**Can gold uptake on wafers give both the concentration and the diffusion coefficient in a stagnant etch bath?**

**Question**

I am working on an exercise about traces of a dissolved gold complex in an unstirred etch bath. All readings below were made up for the exercise and rounded as data.

Gold-free silicon wafers lie face up under 50 mm of liquid. Each wafer gets a fresh filling from the same stock, and one face is exposed. The gold found on that face is:

t = 60 s: N = 9.30 × 10¹⁰ cm⁻²
t = 120 s: N = 1.26 × 10¹¹ cm⁻²
t = 240 s: N = 1.84 × 10¹¹ cm⁻²
t = 480 s: N = 2.53 × 10¹¹ cm⁻²

Another wafer lay for 3600 s under a covered layer of the same stock, H = 1.00 mm deep. It collected N∞ = 2.95 × 10¹¹ cm⁻². A fresh wafer then put under that used layer collected no detectable gold.

Each areal density has an independent relative standard error ε = 3 %. All of them also share one calibration factor with relative standard error κ = 5 %. The depth H has relative standard error η = 2 %.

I tried to fit the bulk concentration C and the diffusion coefficient D to the first four readings, but many pairs fit equally well. Does the shallow layer help, and what happens to the errors?

**Answer**

Yes. The deep-bath readings fix the product C²D, and the shallow layer fixes C. Together they give D, and the shared calibration error cancels from it.

**Premises**

The liquid is at rest, D is constant, and diffusion is the sole transport. Each complex carries one gold atom. The wafer surface stays in place and captures every arriving complex. Container walls and the free liquid surface take up no gold, and removing the wafer neither adds nor removes any.

**1. The deep bath**

Let x be the distance from the wafer into the liquid, and c(x,t) the number of gold atoms per volume. Then

∂c/∂t = D ∂²c/∂x², with c(x,0) = C and c(0,t) = 0.

For a liquid that extends far beyond the depleted zone, the solution is

c = C erf[x/(2√(Dt))].

The flux onto the wafer, counted positive towards it, is

J = D ∂c/∂x at x = 0
  = C √(D/(πt)).

Integrating from 0 to t gives the uptake per area of one face:

N = 2C √(Dt/π).

Hence N²/t = 4C²D/π. Call this constant b. Doubling C and dividing D by four leaves b unchanged, which is why your fit could not separate them.

**2. Do the readings follow √t?**

Your times double at each step, so the points are equally spaced in ln t. The least-squares slope of ln N against ln t is

p = [3 ln(N₄/N₁) + ln(N₃/N₂)]/(10 ln 2),

with standard error ε/(√5 ln 2). The calibration factor drops out of the ratios. The readings give

p = 0.488 ± 0.019,

which differs from ½ by less than one standard error.

With equal relative errors, least squares in the logarithms makes b the geometric mean of the four values of N²/t:

b = 1.38 × 10²⁰ cm⁻⁴ s⁻¹.

**3. The shallow layer supplies C**

The fresh wafer found nothing left. Under full capture, I therefore take the layer as emptied. Conservation of gold gives N∞ = CH, so

C = N∞/H = 2.95 × 10¹² cm⁻³.

Inserting this into b = 4C²D/π gives

D = πb/(4C²) = πbH²/(4N∞²)
  = 1.24 × 10⁻⁵ cm² s⁻¹.

**4. Are the two depths consistent with this D?**

For the shallow layer, the conditions are c = 0 at x = 0 and ∂c/∂x = 0 at x = H. Expanding the uniform starting concentration in sin[(2m+1)πx/(2H)] and integrating over the depth gives the fraction of gold left in the liquid:

r(t) = Σ 8/[π²(2m+1)²] · exp[−(2m+1)²π²Dt/(4H²)], m = 0, 1, 2, …

The coefficients add up to 1, and the m = 0 term decays slowest. Therefore

r(t) ≤ exp[−π²Dt/(4H²)].

For your waiting time the right-hand side is 1.6 × 10⁻⁵, which is below the reading error ε. This agrees with the result from the fresh wafer.

For the deep bath, the longest exposure gives √(Dt) = 0.772 mm. At the height of the free surface, the solution of section 1 has a relative depletion erfc[L/(2√(Dt))], where L is the liquid depth. This is also below ε.

Compared with the deep bath, the shallow layer gives nearly the same uptake at first but then levels off at N∞, while the deep-bath uptake keeps growing as √t. Both curves assume full capture and use C = 2.95 × 10¹² cm⁻³ and D = 1.24 × 10⁻⁵ cm² s⁻¹, with H = 1.00 mm for the shallow layer. The points are your readings, from which C and D were obtained.

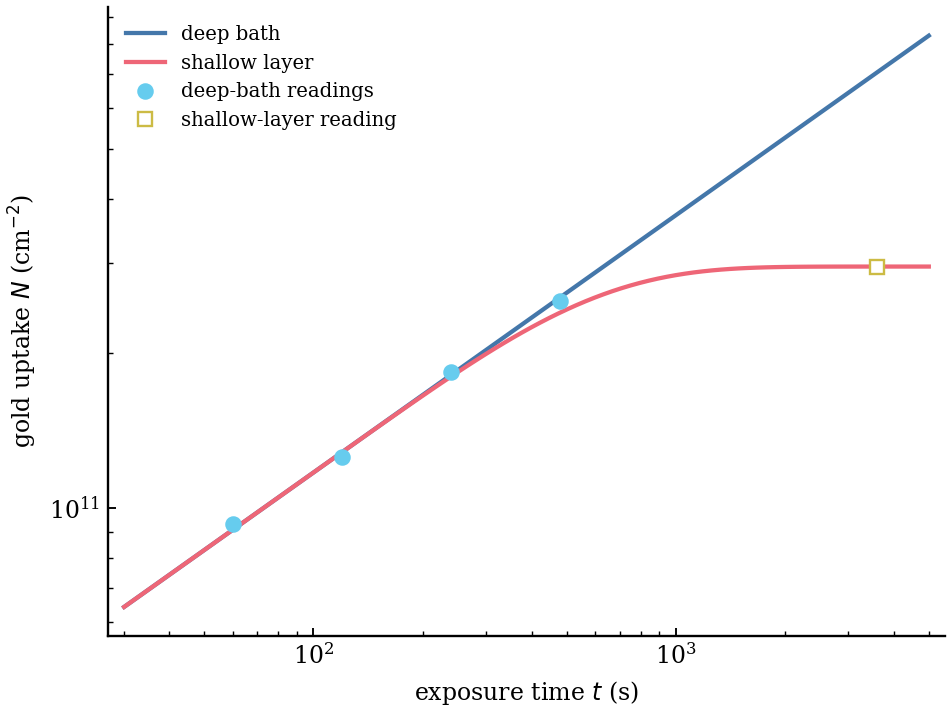

**5. How the errors carry through**

For small errors, the error of a logarithm equals the relative error to first order. Write δᵦ for the error of ln b from the independent reading errors, δ∞ for that of ln N∞, δκ for the shared calibration and δH for the depth. These are independent of one another. The calibration adds 2δκ to ln b and δκ to ln N∞, so

δ ln C = δ∞ + δκ − δH
δ ln D = (δᵦ + 2δκ) + 2δH − 2(δ∞ + δκ)
       = δᵦ + 2δH − 2δ∞.

Each N²/t has relative error 2ε, so the mean over n = 4 readings gives var(δᵦ) = 4ε²/n. Thus

var(ln C) = ε² + η² + κ²
var(ln D) = 4[ε²(1 + 1/n) + η²]
cov(ln C, ln D) = −2(ε² + η²).

The results with their standard errors are:

C = (2.95 × 10¹²) cm⁻³, relative error 6.2 %
D = (1.24 × 10⁻⁵) cm² s⁻¹, relative error 7.8 %
correlation of ln C and ln D: −0.54

More deep-bath readings reduce the ε²/n term alone. Even for n → ∞, the relative error of D stays at 2√(ε² + η²) = 7.2 %. This remainder comes from the errors of the shallow-layer reading and of H, so reducing either error lowers it.

**6. Keep the correlation when you predict an uptake**

Suppose you want the uptake after 900 s in the deep bath. The formula gives

N = 2C √(Dt/π) = 3.52 × 10¹¹ cm⁻².

Its relative variance is

var(ln C) + ¼ var(ln D) + cov(ln C, ln D) = ε²/n + κ²,

so the relative error is 5.2 %. If you left out the covariance, you would get 7.3 %. The depth and the shallow-layer reading cancel, because the prediction depends on b alone.

**7. What if the wafer does not capture everything?**

Let the liquid at the wafer keep a concentration c_s(t) ≥ 0. The diffusion equation is linear, so the responses to successive changes of the surface deficit C − c_s add up. A unit step made at time s contributes 2√(D(t−s)/π) to the uptake at time t. Summing the steps and integrating by parts gives

N(t) = √(D/π) ∫₀ᵗ [C − c_s(s)]/√(t−s) ds
     = 2C √(Dt/π) − √(D/π) ∫₀ᵗ c_s(s)/√(t−s) ds.

The last integral cannot be negative. So 2C √(Dt/π) is an upper bound on the uptake by diffusion from the deep, initially uniform liquid, and full capture reaches it.

Two consequences follow for your data:

• A constant c_s between 0 and C also gives N ∝ √t, with C replaced by C − c_s. The slope p ≈ ½ therefore does not prove full capture.

• If capture in the deep bath was incomplete but the shallow layer was still emptied, C = N∞/H stands. The bound then reads D ≥ πN²/(4C²t), and the value of D found above becomes a lower limit, within its error.